\section{Limits and scaling of the Pauli susceptibility}

\subsection{Premises and the susceptibility formula}

The system is an ideal gas of electrons in $d=1$, $2$ or $3$ dimensions, in equilibrium at temperature $T$ and in the thermodynamic limit. The electrons move in a uniform neutralising background and do not interact. Their number $n$ per unit length, area or volume is independent of temperature and field. A field $B=\mu_0H$ couples to the spin and not to the orbital motion. It shifts the energy of an electron by $\mp\mu_*B$, where $\mu_*=g^*\mu_B/2$ and the upper sign belongs to a moment parallel to the field. SI units are used.

Let $D(\varepsilon)$ be the zero-field density of states per unit $d$-dimensional volume, counting both spins and all valleys, with $\varepsilon$ measured from the band bottom. At chemical potential $\mu$ the zero-field density is
\begin{equation}
N(\mu)=\int_0^\infty D(\varepsilon)f(\varepsilon)\,d\varepsilon,\qquad
f(\varepsilon)=\frac{1}{e^{(\varepsilon-\mu)/k_BT}+1}.
\end{equation}
In the field the two spin populations and the magnetisation are
\begin{equation}
n_\pm=\tfrac12N(\mu\pm\mu_*B),\qquad n=n_++n_-,\qquad M=\mu_*(n_+-n_-).
\label{eq:pops}
\end{equation}
Reversing $B$ exchanges the populations, so at fixed $n$ the chemical potential is even in $B$ and has no first-order shift. The Pauli susceptibility $\chi=\mu_0\,\partial M/\partial B$ at $B=0$ is therefore
\begin{equation}
\chi=\mu_0\mu_*^2N'(\mu)=\mu_0\mu_*^2\int_0^\infty D(\varepsilon)\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon .
\label{eq:chi}
\end{equation}
It has the dimension of $(\text{length})^{3-d}$ and is a pure number for $d=3$. As $T\to0$, $\mu$ tends to the Fermi energy $E_F=k_BT_F$ and $-\partial f/\partial\varepsilon$ to a delta function, which gives $\chi_0=\mu_0\mu_*^2D(E_F)$.

\subsection{Dimensional analysis}

Take $g_v$ equivalent parabolic valleys, $\varepsilon=\hbar^2k^2/2m$, and write $s=d/2$. Counting the states inside a $d$-dimensional sphere of radius $k_F$ gives
\begin{equation}
n=\frac{2g_vk_F^d}{(4\pi)^s\,\Gamma(s+1)},\qquad
E_F=\frac{\hbar^2k_F^2}{2m},\qquad
D(\varepsilon)=\frac{sn}{E_F}\left(\frac{\varepsilon}{E_F}\right)^{s-1}.
\label{eq:dos}
\end{equation}
Thus $k_F=(3\pi^2n/g_v)^{1/3}$ for $d=3$, $k_F=(2\pi n/g_v)^{1/2}$ for $d=2$, and in each dimension $T_F\propto(n/g_v)^{1/s}/m$. The scale of the susceptibility is
\begin{equation}
\chi_0=\frac{s\,\mu_0n\mu_*^2}{E_F}\propto (g^*)^2\,m\,g_v^{1/s}\,n^{1-1/s}.
\label{eq:chi0}
\end{equation}
With the fine-structure constant $\alpha$ and the Bohr radius $a_0$ one has $\mu_0\mu_B^2=\pi\alpha^2a_0\hbar^2/m_e$, so that in three dimensions
\begin{equation}
\chi_0=\frac{\alpha^2}{\pi}\,g_v\left(\frac{g^*}{2}\right)^2\frac{m}{m_e}\,k_Fa_0 .
\label{eq:alpha}
\end{equation}

The number of states per electron, $D\,d\varepsilon/n$, contains the single energy $E_F$. The polarisation $p=M/n\mu_*$ is then a function of the three energies $E_F$, $k_BT$ and $\mu_*B$, and being dimensionless it depends on two ratios,
\begin{equation}
t=\frac{T}{T_F},\qquad b=\frac{\mu_*B}{E_F}.
\end{equation}
We take $B\ge0$ and write $u=\mu/E_F$, $\eta=u/t$ and $h=b/t$. The Fermi--Dirac integrals are normalised as
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{v^j\,dv}{e^{v-\eta}+1}\quad(j>-1),
\end{equation}
and the relation $F_{j-1}=dF_j/d\eta$ extends them to lower $j$. Equation~\eqref{eq:pops} becomes
\begin{equation}
1\pm p=\Gamma(s+1)\,t^sF_{s-1}(\eta\pm h).
\label{eq:eos}
\end{equation}
At zero field the reduced susceptibility $\Phi_d=\chi/\chi_0$ follows in parametric form:
\begin{equation}
1=\Gamma(s+1)\,t^sF_{s-1}(\eta),\qquad
\Phi_d(t)=\Gamma(s)\,t^{s-1}F_{s-2}(\eta).
\label{eq:param}
\end{equation}
For given $d$, all densities, masses, valley numbers and $g$ factors thus share one curve $\Phi_d(t)$. Differentiating $\mu=E_F\,u(T/T_F)$ with respect to $n$ at fixed $T$, with $E_F\propto n^{1/s}$, gives $\partial\mu/\partial n=(u-t\,du/dt)/D(E_F)$. By Eq.~\eqref{eq:chi},
\begin{equation}
\Phi_d=\frac{1}{u-t\,du/dt}.
\label{eq:recip}
\end{equation}

\subsection{Low temperature}

Let $D$ be any density of states that is smooth and positive at $E_F$ and grows no faster than a power. In the variable $(\varepsilon-\mu)/k_BT$ the weight $-\partial f/\partial\varepsilon$ is even and normalised, with second moment $\pi^2/3$ and fourth moment $7\pi^4/15$. Averaging the Taylor series of a function $G$ about $\mu$ gives the Sommerfeld expansion, an asymptotic series for $T\to0$:
\begin{equation}
\int G\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon
=G(\mu)+\frac{\pi^2}{6}(k_BT)^2G''(\mu)+\frac{7\pi^4}{360}(k_BT)^4G''''(\mu)+\dots
\label{eq:somm}
\end{equation}
For $G=\int_0^\varepsilon D\,d\varepsilon'$ the left side equals $n$, by an integration by parts. Keeping $n$ fixed requires
\begin{equation}
\mu-E_F=-\frac{\pi^2}{6}(k_BT)^2\,\frac{D'(E_F)}{D(E_F)}+O(T^4).
\end{equation}
For $G=D$ the left side is the integral in Eq.~\eqref{eq:chi}. Inserting $D(\mu)\simeq D(E_F)+(\mu-E_F)D'(E_F)$ gives
\begin{equation}
\chi=\mu_0\mu_*^2D(E_F)\left\{1+\frac{\pi^2}{6}(k_BT)^2\left[\frac{D''}{D}-\left(\frac{D'}{D}\right)^2\right]_{E_F}+O(T^4)\right\}.
\label{eq:general}
\end{equation}
The first term in the square bracket comes from the thermal width of the Fermi edge and the second from the shift of $\mu$. Together they equal $(\ln D)''$, so the curvature of $\ln D$ fixes the sign of the $T^2$ term. For parabolic valleys $(\ln D)''=-(s-1)/E_F^2$.

The next order follows from Eq.~\eqref{eq:somm} with $G=(\varepsilon/E_F)^s$:
\begin{equation}
1=u^s+\frac{\pi^2}{6}s(s-1)\,t^2u^{s-2}+\frac{7\pi^4}{360}s(s-1)(s-2)(s-3)\,t^4u^{s-4}+\dots
\end{equation}
Substituting $u=1+u_2t^2+u_4t^4+\dots$ and equating powers of $t$ yields
\begin{equation}
u_2=-\frac{\pi^2}{6}(s-1),\qquad u_4=-\frac{\pi^4}{360}(s-1)(s-3)(2s-9).
\end{equation}
Equation~\eqref{eq:recip} turns these into $\Phi_d=1+u_2t^2+(u_2^2+3u_4)t^4+\dots$, that is,
\begin{align}
\Phi_3&=1-\frac{\pi^2}{12}t^2-\frac{11\pi^4}{360}t^4+O(t^6),\label{eq:low3}\\
\Phi_1&=1+\frac{\pi^2}{12}t^2+\frac{13\pi^4}{144}t^4+O(t^6).
\end{align}

For $d=2$ the density of states is constant above the band bottom, and every power correction vanishes. Here $F_0=\ln(1+e^\eta)$ and $F_{-1}=1-e^{-F_0}$, while Eq.~\eqref{eq:param} reads $F_0=1/t$ and $\Phi_2=F_{-1}$. At every temperature, therefore,
\begin{equation}
u=t\ln\left(e^{1/t}-1\right),\qquad \Phi_2=1-e^{-T_F/T}.
\label{eq:two}
\end{equation}
The deficit $e^{-T_F/T}$ equals $1-f(0)$, the probability that a state at the band bottom is empty. All its derivatives vanish as $t\to0^+$, so it has no term in the Sommerfeld series.

\subsection{High temperature}

Since $-\partial f/\partial\varepsilon=f(1-f)/k_BT$ and $0<f<1$, Eq.~\eqref{eq:chi} gives, for any density of states,
\begin{equation}
\chi<\chi_C=\frac{\mu_0n\mu_*^2}{k_BT}.
\label{eq:curie}
\end{equation}
The bound is the Curie law, and it is approached when all occupations become small. For parabolic valleys $\chi_C/\chi_0=1/st$, and the small parameter is
\begin{equation}
x=F_{s-1}(\eta)=\frac{1}{\Gamma(s+1)\,t^s}=\frac{n\lambda^d}{2g_v},\qquad
\lambda=\left(\frac{2\pi\hbar^2}{mk_BT}\right)^{1/2},
\label{eq:x}
\end{equation}
the number of electrons per spin and valley in a cube whose side is the thermal wavelength $\lambda$. For $z=e^\eta<1$, expanding $f$ in powers of $z$ gives
\begin{equation}
x=z-\frac{z^2}{2^s}+\frac{z^3}{3^s}-\dots,\qquad
F_{s-2}=z-\frac{2z^2}{2^s}+\frac{3z^3}{3^s}-\dots
\end{equation}
The first series inverts to $z=x+2^{-s}x^2+(2\cdot4^{-s}-3^{-s})x^3+\dots$. Inserting this in $\chi/\chi_C=F_{s-2}/x$ gives
\begin{equation}
\frac{\chi}{\chi_C}=1-2^{-s}x+2\left(3^{-s}-4^{-s}\right)x^2+O(x^3).
\label{eq:high}
\end{equation}
For $d=2$ this is $1-1/2t+1/6t^2-\dots$, the expansion of $t\Phi_2$ from Eq.~\eqref{eq:two}. For $d=3$,
\begin{equation}
\frac{\chi}{\chi_C}=1-\frac13\sqrt{\frac{2}{\pi}}\;t^{-3/2}+\frac{32}{9\pi}\left(3^{-3/2}-\frac18\right)t^{-3}+O(t^{-9/2}).
\label{eq:high3}
\end{equation}

Define $\Theta$ by $\chi=\mu_0n\mu_*^2/k_B(T+\Theta)$. To leading order Eq.~\eqref{eq:high} gives
\begin{equation}
\Theta\simeq\frac{T_F\,t^{1-s}}{2^s\,\Gamma(s+1)} .
\end{equation}
In two dimensions $\Theta$ tends to the constant $T_F/2$, so Fermi statistics produces a Curie--Weiss form without any interaction. In three dimensions $\Theta$ decays as $T^{-1/2}$, and in one dimension it grows as $T^{1/2}$.

\subsection{The thermal crossover}

The asymptotes $\chi_0$ and $\chi_C$ intersect at
\begin{equation}
t_\times=\frac1s,\qquad T_\times=\frac{2}{d}\,T_F .
\end{equation}
At this temperature Eq.~\eqref{eq:param} gives $\Phi_3=0.680$, $\Phi_2=1-e^{-1}=0.632$ and $\Phi_1=0.533$.

The passage between the asymptotes is measured by the local exponent $\theta=-d\ln\Phi_d/d\ln t$. The first of Eqs.~\eqref{eq:param} gives $d\eta/d\ln t=-sF_{s-1}/F_{s-2}$, and the second then gives
\begin{equation}
\theta=1-s+s\,\frac{F_{s-1}F_{s-3}}{F_{s-2}^2}.
\label{eq:theta}
\end{equation}
This exponent tends to $0$ as $t\to0$, as $\pi^2t^2/6$ for $d=3$, and to $1$ as $t\to\infty$. To find its sign, put $y=\varepsilon/E_F$ and introduce the moments $I_j=\int_0^\infty y^j(-\partial f/\partial y)\,dy=\Gamma(j+1)\,t^jF_{j-1}$, which exist for $j>-1$. For $s>1$,
\begin{equation}
\theta=(s-1)\left(\frac{I_sI_{s-2}}{I_{s-1}^2}-1\right)>0
\end{equation}
by the Cauchy--Schwarz inequality. Hence $\Phi_3$ falls monotonically, as does $\Phi_2$ by Eq.~\eqref{eq:two}, and both lie below the two asymptotes. In contrast, $\Phi_1$ first rises above $1$ and finally decays as $2/t$, so it passes through a maximum.

How does the dimension shape the passage from the Pauli to the Curie law? The figure shows $\Phi_d$ at fixed density against $T/T_\times=st$, in which all three gases share the asymptotes $1$ and $T_\times/T$; the curve for $d=2$ is Eq.~\eqref{eq:two}, and the points for $d=1$ and $d=3$ are values of Eq.~\eqref{eq:param} at selected $\eta$. At $T_\times$ the susceptibility lies further below the asymptotes the lower the dimension, yet only $\Phi_1$ rises above the Pauli value on the low-temperature side.

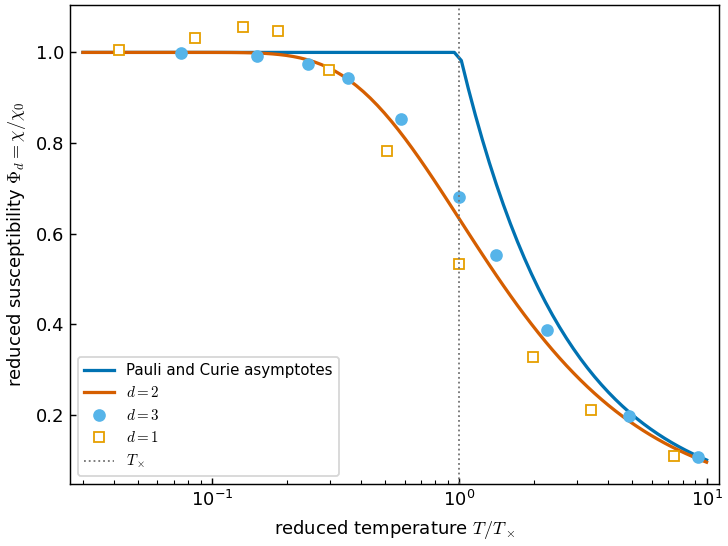

To give the crossover a width, let $t_-$ be the reduced temperature at which $\chi$ lies a small fraction $\delta$ below $\chi_0$, and $t_+$ that at which it lies the same fraction below $\chi_C$. The leading corrections for $d=3$ give
\begin{equation}
t_-\simeq\frac{\sqrt{12\delta}}{\pi},\qquad t_+\simeq\left(\frac{2}{9\pi\delta^2}\right)^{1/3}.
\end{equation}
For $\delta=0.01$ these estimates are $0.110$ and $8.91$, and the numerical solution of Eq.~\eqref{eq:param} gives $t_-=0.108$ and $t_+=8.85$. For $d=2$ the corresponding values are $t_-=1/\ln(1/\delta)=0.217$ and $t_+\simeq1/2\delta=50$.

\subsection{Density, mass and valley number}

At fixed $T$ the condition $t=t_\times$ defines a crossover density,
\begin{equation}
n_\times=\frac{2g_v\,s^s}{\Gamma(s+1)\,\lambda^d}\propto g_v\,(mT)^s,\qquad t=\frac1s\left(\frac{n_\times}{n}\right)^{1/s}.
\label{eq:ncross}
\end{equation}
The dilute gas is the Curie gas and the dense gas the degenerate one. For $d=3$, Eqs.~\eqref{eq:high3} and \eqref{eq:low3} become
\begin{equation}
\chi\simeq\begin{cases}
\chi_C\left[1-\dfrac12\sqrt{\dfrac3\pi}\,\dfrac{n}{n_\times}\right], & n\ll n_\times,\\[2ex]
\chi_0\left[1-\dfrac{\pi^2}{27}\left(\dfrac{n_\times}{n}\right)^{4/3}\right], & n\gg n_\times,
\end{cases}
\end{equation}
so that growth in proportion to $n$ gives way to growth as $n^{1/3}$. For $d=2$, $\chi=\chi_0(1-e^{-n/n_\times})$ levels off at a value independent of $n$. For $d=1$ the dense limit decreases as $1/n$.

Because $\chi\propto(g^*)^2n\,\Phi_d(T/T_F)/T_F$, the exponent $\theta$ fixes the response to each of these parameters at any temperature:
\begin{equation}
\frac{\partial\ln\chi}{\partial\ln m}=1-\theta,\qquad
\frac{\partial\ln\chi}{\partial\ln g_v}=\frac{1-\theta}{s},\qquad
\frac{\partial\ln\chi}{\partial\ln n}=1-\frac{1-\theta}{s}.
\label{eq:sens}
\end{equation}
Here $g_v$ is treated as a continuous variable. Increasing $m$ or $g_v$ lowers $T_F$ and moves the gas towards the Curie regime, where both drop out of $\chi$.

\subsection{Finite field}

Put $\Delta=\mu_*B$ and expand Eq.~\eqref{eq:pops} about the zero-field chemical potential. Fixed density requires a shift of $\mu$ by $-N''\Delta^2/2N'$, and with this shift
\begin{equation}
M=\frac{\chi B}{\mu_0}\left\{1+\left[\frac{N'''}{6N'}-\frac12\left(\frac{N''}{N'}\right)^2\right]\Delta^2+O(\Delta^4)\right\}.
\label{eq:cubic}
\end{equation}

At $T=0$, while both spin bands are occupied, $1\pm p=(u\pm b)^s$. Eliminating $u$ and inverting for small $b$ gives
\begin{equation}
2b=(1+p)^{1/s}-(1-p)^{1/s},\qquad
p=sb\left[1-\frac{(s-1)(2s-1)}{6}\,b^2+\dots\right],
\label{eq:zeroT}
\end{equation}
in agreement with Eq.~\eqref{eq:cubic} for $N\propto\mu^s$. The minority band empties at $b_{\rm sat}=2^{1/s-1}$, and $p=1$ beyond this field. For $d=1$ and $d=2$ the first of Eqs.~\eqref{eq:zeroT} reduces to $p=sb$ all the way to saturation. For $d=3$ the relative correction at small field is $-b^2/6$, and saturation occurs at $b_{\rm sat}=2^{-1/3}$. Just below it the term $(1-p)^{2/3}$ dominates the variation, so that $1-p\simeq[2(b_{\rm sat}-b)]^{3/2}$.

For fixed $b>b_{\rm sat}$ and $t\to0$ the majority band holds the electrons, and $u+b=2b_{\rm sat}+O(t^2)$. The minority band then has the large negative argument $\eta-h=-2(b-b_{\rm sat})/t+O(t)$. Its Fermi--Dirac integral reduces to an exponential, and Eq.~\eqref{eq:eos} gives
\begin{equation}
1-p\simeq\Gamma(s+1)\,t^s\,e^{-2(b-b_{\rm sat})/t}.
\end{equation}

For $x\ll1$ the inverted fugacity series applies to each spin separately, in the form $\eta\pm h=\ln[x(1\pm p)]+2^{-s}x(1\pm p)+O(x^2)$. Half the difference of these equations is $h=\operatorname{artanh}p+2^{-s}xp+O(x^2)$, whence
\begin{equation}
p=\tanh h\left[1-\frac{2^{-s}x}{\cosh^2h}+O(x^2)\right].
\end{equation}
For $x\to0$ the relative correction to the linear law is $-h^2/3$ at small $h$, and $1-p\simeq2e^{-2h}$ at large $h$.

A crossover field for any temperature is defined by extrapolating the linear law $p=s\Phi_db$ to $p=1$:
\begin{equation}
b_\times=\frac{1}{s\Phi_d(t)},\qquad B_\times=\frac{\mu_0n\mu_*}{\chi}.
\label{eq:bcross}
\end{equation}
It tends to $1/s$ at low temperature and approaches $t$ at high temperature. The $(t,b)$ plane thus divides into a Pauli region ($t\ll1/s$, $b\ll1/s$), a Curie region ($t\gg1/s$, $b\ll t$) and a saturated region ($b\gg b_\times$), which meet near $t=b=1/s$.

\subsection{Numbers for a model of Si:P}

Consider a model of phosphorus-doped silicon with donor density $n=10^{19}\,\mathrm{cm^{-3}}$, between $4$ and $300$~K. Each donor is assumed to give one electron to the ideal three-dimensional gas at every temperature. The band parameters are assumed to be $g_v=6$, $m=0.3\,m_e$ and $g^*=2$. All numbers below are those of this model.

Equations~\eqref{eq:dos} to \eqref{eq:alpha} give $k_F=0.367\,\mathrm{nm^{-1}}$, $E_F=17.1$~meV, $T_F=198$~K and $\chi_0=5.92 \times 10^{-7}$. The asymptotes cross at $T_\times=132$~K, inside the chosen range. Table~\ref{tab:pauli} lists the solution of Eqs.~\eqref{eq:param} and \eqref{eq:theta}. Its last column describes a sheet with the same band parameters and the same $T_F$, which has the areal density $g_vk_F^2/2\pi=1.28 \times 10^{13}\,\mathrm{cm^{-2}}$.

\begin{table}[ht]
\centering
\caption{Spin susceptibility of the model gas (SI, per volume). All columns but the last refer to $d=3$.}
\label{tab:pauli}
\begin{tabular}{cccccccc}
\hline
$T$ (K) & $t$ & $\eta$ & $10^7\chi$ & $\Phi_3$ & $\chi/\chi_C$ & $\theta$ & $\Phi_2$\\
\hline
$4$ & $0.0202$ & $49.6$ & $5.92$ & $0.9997$ & $0.0303$ & $0.0007$ & $1.0000$\\
$20$ & $0.101$ & $9.83$ & $5.87$ & $0.9913$ & $0.150$ & $0.0185$ & $1.0000$\\
$77$ & $0.388$ & $2.19$ & $5.04$ & $0.8519$ & $0.496$ & $0.2989$ & $0.9238$\\
$150$ & $0.757$ & $0.532$ & $3.75$ & $0.6331$ & $0.718$ & $0.5903$ & $0.7334$\\
$300$ & $1.51$ & $-0.764$ & $2.29$ & $0.3861$ & $0.876$ & $0.8163$ & $0.4836$\\
\hline
\end{tabular}
\end{table}

The susceptibility stays within the fraction $\delta=0.01$ of $\chi_0$ up to $t_-T_F=21.3$~K. At $20$~K the series \eqref{eq:low3} gives $\Phi_3=0.99132$, against $0.99126$ from the Fermi--Dirac integrals. At $300$~K the gas has passed $t_\times$ but not $t_+$, and $\chi$ lies $12.4$\% below the Curie value. There $x=0.404$, and the series \eqref{eq:high3} gives $\chi/\chi_C=0.879$, against $0.876$ in the table. Over the whole range $\chi$ falls by a factor of $2.59$.

The crossover density of Eq.~\eqref{eq:ncross} rises from $5.26 \times 10^{16}\,\mathrm{cm^{-3}}$ at $4$~K to $3.42 \times 10^{19}\,\mathrm{cm^{-3}}$ at $300$~K. By Eq.~\eqref{eq:sens}, the sensitivity to the assumed mass, $\partial\ln\chi/\partial\ln m$, drops from $0.999$ to $0.184$ over the same interval, while the density exponent rises from $0.334$ to $0.878$.

With the field coupled to the spin alone, the model saturates at $T=0$ at $B=234$~T. The crossover field of Eq.~\eqref{eq:bcross} is $197$~T at $4$~K and $510$~T at $300$~K. A field of $1$~T corresponds to $b=0.00339$, for which the zero-temperature polarisation is $0.00508$ and the leading relative departure from the linear law has the magnitude $b^2/6=1.9 \times 10^{-6}$.